\section*{Equal exchange in the mean-field Curie temperature of an $N$-layer film}

\subsection*{Statement}

A film consists of $N\ge 4$ atomic layers with the same number of sites in each. A site has $z_0$ neighbours in its own layer and $z_1$ in each adjacent layer. The spins are classical unit vectors $\mathbf s_i$ with energy
\begin{equation}
E=-\sum_{\langle ij\rangle}J_{ij}\,\mathbf s_i\cdot\mathbf s_j ,
\label{eq:energy}
\end{equation}
where each neighbour pair is counted once and $J_{ij}>0$. The mean magnetisation is taken as uniform within a layer, and there is no applied field. If every bond has the same exchange $J$ and the surfaces are free, mean-field theory gives
\begin{equation}
\frac{T_N^{(0)}}{T_\infty}=\frac{z_0+2z_1\cos\theta}{z_0+2z_1},
\qquad \theta=\frac{\pi}{N+1},
\label{eq:equal}
\end{equation}
with $T_\infty$ the bulk Curie temperature in the same model.

The assumption examined here is equal exchange. Let the bonds within each surface layer have strength $J(1+\delta_0)$, and let the bonds between each surface layer and the layer beneath it have strength $J(1+\delta)$. All other bonds keep the value $J$. To first order in $\delta_0$ and $\delta$, the ratio in \eqref{eq:equal} changes by
\begin{equation}
\frac{\Delta T_N}{T_\infty}=
\frac{4\sin^2\theta}{N+1}\,
\frac{z_0\delta_0+4z_1\delta\cos\theta}{z_0+2z_1}.
\label{eq:first}
\end{equation}
For $z_0=0$ this becomes
\begin{equation}
\frac{\Delta T_N}{T_\infty}=\frac{8\,\delta\,\sin^2\theta\cos\theta}{N+1}.
\label{eq:bcc}
\end{equation}
The reduction of the Curie temperature below the bulk value falls as $1/N^2$ for thick films, while the correction \eqref{eq:bcc} falls as $1/N^3$.

\subsection*{Size for bcc Fe(001)}

In the body-centred cubic lattice the nearest neighbours of a site lie at $(\pm\tfrac12,\pm\tfrac12,\pm\tfrac12)a$, with $a$ the cubic lattice parameter. Relative to (001) layers, four lie in the layer above, four in the layer below and none in the same layer. With nearest-neighbour exchange, therefore, $z_0=0$ and $z_1=4$, and $\delta$ is the one surface parameter.

The bulk Curie temperature of iron, 1043 K (compiled value, Arale Brännvall 2024), sets the scale. In the convention of \eqref{eq:energy} it corresponds to $J=3k_{\mathrm B}T_\infty/8=33.7$ meV. The surface change is an assumed parameter of the model, $|\delta|=0.1$. The resulting film temperatures belong to this model.

The table gives the equal-exchange temperature, the first-order shift for strengthened outer bonds, and the full mean-field shifts for both signs of $\delta$. The full shifts follow from \eqref{eq:secular} below. All temperatures are in kelvin.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $T_N^{(0)}$ & first order, $\delta=+0.1$ & full, $\delta=+0.1$ & full, $\delta=-0.1$\\
\hline
5 & 903.3 & $30.11$ & $31.08$ & $-29.07$\\
10 & 1000.8 & $5.78$ & $6.56$ & $-5.12$\\
20 & 1031.4 & $0.87$ & $1.07$ & $-0.73$\\
\hline
\end{tabular}
\end{center}

For $N=10$, equal exchange gives a reduction of 42.2 K below the bulk value. The first-order shift is 5.78 K, which is 13.7\% of that reduction. The corresponding fraction for any $N$ is
\begin{equation}
\frac{\Delta T_N}{T_\infty-T_N^{(0)}}
=\frac{8\,\delta\cos\theta\,(1+\cos\theta)}{N+1}
\;\longrightarrow\;\frac{16\,\delta}{N+1}
\qquad (N\gg1),
\label{eq:fraction}
\end{equation}
because $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$. The arrow denotes the leading term at large $N$.

\subsection*{Proof of the equal-exchange result}

Let $\mathbf m_n$ be the mean spin in layer $n$. The mean field on a spin in that layer is
\begin{equation}
\mathbf h_n=J\sum_{l=1}^{N}K_{nl}\,\mathbf m_l ,
\end{equation}
where $K_{nl}$ is the number of neighbours in layer $l$, each weighted by its exchange in units of $J$. The matrix $K$ is symmetric and tridiagonal. Self-consistency requires
\begin{equation}
|\mathbf m_n|=L\!\left(\frac{|\mathbf h_n|}{k_{\mathrm B}T}\right),
\qquad
L(y)=\coth y-\frac1y=\sum_{p=1}^{\infty}\frac{2y}{y^2+p^2\pi^2}.
\label{eq:langevin}
\end{equation}
Dropping $y^2$ from the denominators and using $\sum_p p^{-2}=\pi^2/6$ gives $L(y)\le y/3$ for $y\ge0$.

Since $K$ has no negative entries and connects all layers, the Perron--Frobenius theorem supplies a largest eigenvalue $\Lambda$ that is simple and has an eigenvector $v$ with positive components. A positive eigenvector belongs to this eigenvalue and to no other. Multiplying \eqref{eq:langevin} by $v_n$, summing over layers and using the bound on $L$ gives
\begin{equation}
\sum_n v_n|\mathbf m_n|\le
\frac{J\Lambda}{3k_{\mathrm B}T}\sum_n v_n|\mathbf m_n| .
\end{equation}
For $k_{\mathrm B}T>J\Lambda/3$ this forces every $\mathbf m_n$ to vanish.

For collinear layer magnetisations $m_n$, the mean-field free energy per in-plane site, measured from the disordered state, is
\begin{equation}
f=\frac12\sum_{nl}\left(3k_{\mathrm B}T\,\delta_{nl}-JK_{nl}\right)m_nm_l+O(m^4),
\end{equation}
where $\delta_{nl}$ is the Kronecker symbol. Along $v$ the quadratic term is negative for $k_{\mathrm B}T<J\Lambda/3$, so the disordered state is unstable there. The Curie temperature is therefore
\begin{equation}
k_{\mathrm B}T_N=\frac{J\Lambda}{3}.
\label{eq:tc}
\end{equation}

For equal exchange, $K_{nn}=z_0$ and $K_{n,n\pm1}=z_1$. The eigenvalue equation is
\begin{equation}
\Lambda m_n=z_0m_n+z_1(m_{n-1}+m_{n+1}),
\qquad m_0=m_{N+1}=0 .
\label{eq:rows}
\end{equation}
The normalised positive solution and its eigenvalue are
\begin{equation}
v_n=\sqrt{\frac{2}{N+1}}\,\sin n\theta,
\qquad
\Lambda_0=z_0+2z_1\cos\theta .
\label{eq:mode}
\end{equation}
In the bulk the uniform state has eigenvalue $z_0+2z_1$. Dividing the two Curie temperatures gives \eqref{eq:equal}. Expansion of the cosine gives
\begin{equation}
1-\frac{T_N^{(0)}}{T_\infty}
=\frac{z_1}{z_0+2z_1}\,\frac{\pi^2}{N^2}+O(N^{-3}).
\end{equation}

\subsection*{Where equal exchange enters}

Equal exchange enters at \eqref{eq:rows}. A free surface removes the neighbours in layer 0, and the first row can then be written as an interior row with $m_0=0$. This requires the remaining bonds of layer 1 to have their interior strength. With changed surface bonds the first two rows are
\begin{align}
\Lambda m_1&=z_0(1+\delta_0)m_1+z_1(1+\delta)m_2,\\
\Lambda m_2&=z_0m_2+z_1(1+\delta)m_1+z_1m_3 .
\end{align}
The sine profile with nodes at layers 0 and $N+1$ satisfies the first row for all $N$ only if $z_0\delta_0$ and $z_1\delta$ both vanish: inserting it leaves the residue $z_0\delta_0+2z_1\delta\cos\theta$ times $m_1$, and $\cos\theta$ varies with $N$.

\subsection*{Proof of the first correction}

The changed bonds add a symmetric matrix $B$ to $K$. Its nonzero entries are $z_0\delta_0$ at the two ends of the diagonal and $z_1\delta$ in the four positions that couple layers 1 and 2, and layers $N-1$ and $N$. As $\Lambda_0$ is simple, its first-order change is
\begin{equation}
\Delta\Lambda=v^{\mathsf T}Bv
=2z_0\delta_0v_1^2+4z_1\delta v_1v_2 ,
\label{eq:perturb}
\end{equation}
where the reflection symmetry of $v$ has been used. Inserting \eqref{eq:mode} and $\sin2\theta=2\sin\theta\cos\theta$ yields
\begin{equation}
\Delta\Lambda=\frac{4\sin^2\theta}{N+1}
\left(z_0\delta_0+4z_1\delta\cos\theta\right).
\end{equation}
Division by $z_0+2z_1$ gives \eqref{eq:first}. The factor $\sin^2\theta$ comes from the small amplitude of the ordering mode at the surface, and the factor $1/(N+1)$ from its normalisation. Together they produce the third power of $1/N$.

The Rayleigh principle fixes the sign of the remainder. The largest eigenvalue of $K+B$ is at least $v^{\mathsf T}(K+B)v=\Lambda_0+\Delta\Lambda$. The full shift is thus never below the first-order shift, for either sign of $\delta$.

\subsection*{Full mean-field condition for the bcc film}

For $z_0=0$ write $g=1+\delta$ and $\Lambda=2z_1\cos k$. A symmetric interior profile is
\begin{equation}
m_n=\cos\!\left[k\left(n-\frac{N+1}{2}\right)\right],
\qquad 2\le n\le N-1 .
\end{equation}
The first row gives $m_1=gm_2/(2\cos k)$. In the second row, $gm_1$ must equal the value that the cosine profile would have at $n=1$. Hence
\begin{equation}
g^2\cos\frac{k(N-3)}2=2\cos k\,\cos\frac{k(N-1)}2 .
\end{equation}
Writing the product on the right as a sum of cosines gives
\begin{equation}
\cos\frac{k(N+1)}2=(g^2-1)\cos\frac{k(N-3)}2 .
\label{eq:secular}
\end{equation}
For $0<g<\sqrt2$, the left side minus the right side equals $2-g^2>0$ at $k=0$ and $-g^2\sin[\pi/(N-1)]<0$ at $k=\pi/(N-1)$. A root lies between these points. Its profile is positive in every layer, so it is the ordering mode, and
\begin{equation}
\frac{T_N}{T_\infty}=\cos k .
\end{equation}
This relation supplies the full shifts in the table.

At $g=\sqrt2$ the root is $k=0$, with $m_1=m_2/\sqrt2$ and a uniform interior. The film then has the bulk Curie temperature for every $N\ge4$. For $0<g<\sqrt2$ the root has $k>0$, and the Curie temperature lies below the bulk value.

How closely does the first-order correction follow the full mean-field Curie temperature as the outer bonds change? The plot compares the two for bcc films with $N=5$ and $N=10$, as functions of $\delta$ at fixed interior exchange. Each straight first-order line touches its full curve at $\delta=0$ and lies below it on both sides, while the full curves for both thicknesses approach the bulk value at the right-hand end.

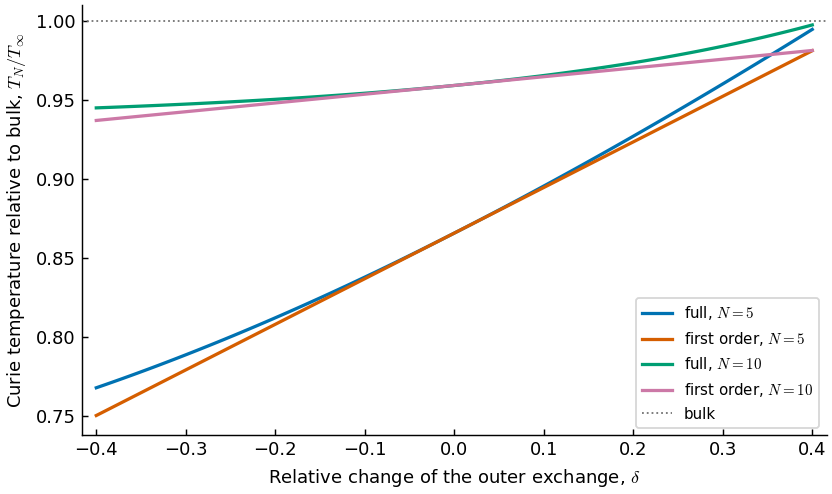

\subsection*{Thick films}

Set $\varepsilon=g^2-1$ and $u=\pi/2-k(N+1)/2$. Equation \eqref{eq:secular} becomes
\begin{equation}
\sin u=\varepsilon\sin(u+2k).
\end{equation}
At fixed $g$ with $0<g<\sqrt2$, both $k$ and $u$ tend to zero as $N$ grows. To leading order $u=2\varepsilon k/(1-\varepsilon)$, and therefore
\begin{equation}
1-\frac{T_N}{T_\infty}
=\frac{\pi^2}{2(N+1+D)^2}+O(N^{-4}),
\qquad
D=\frac{4(g^2-1)}{2-g^2}.
\label{eq:thick}
\end{equation}
Changed outer bonds thus act as a constant addition $D$ to the layer number. They leave the coefficient of $1/N^2$ unchanged and first appear in the coefficient of $1/N^3$. For small $\delta$, $D=8\delta+O(\delta^2)$, in agreement with \eqref{eq:fraction}. For the assumed $\delta=0.1$, the full expression gives $D=1.06$ layers and its linear part gives 0.800 layers.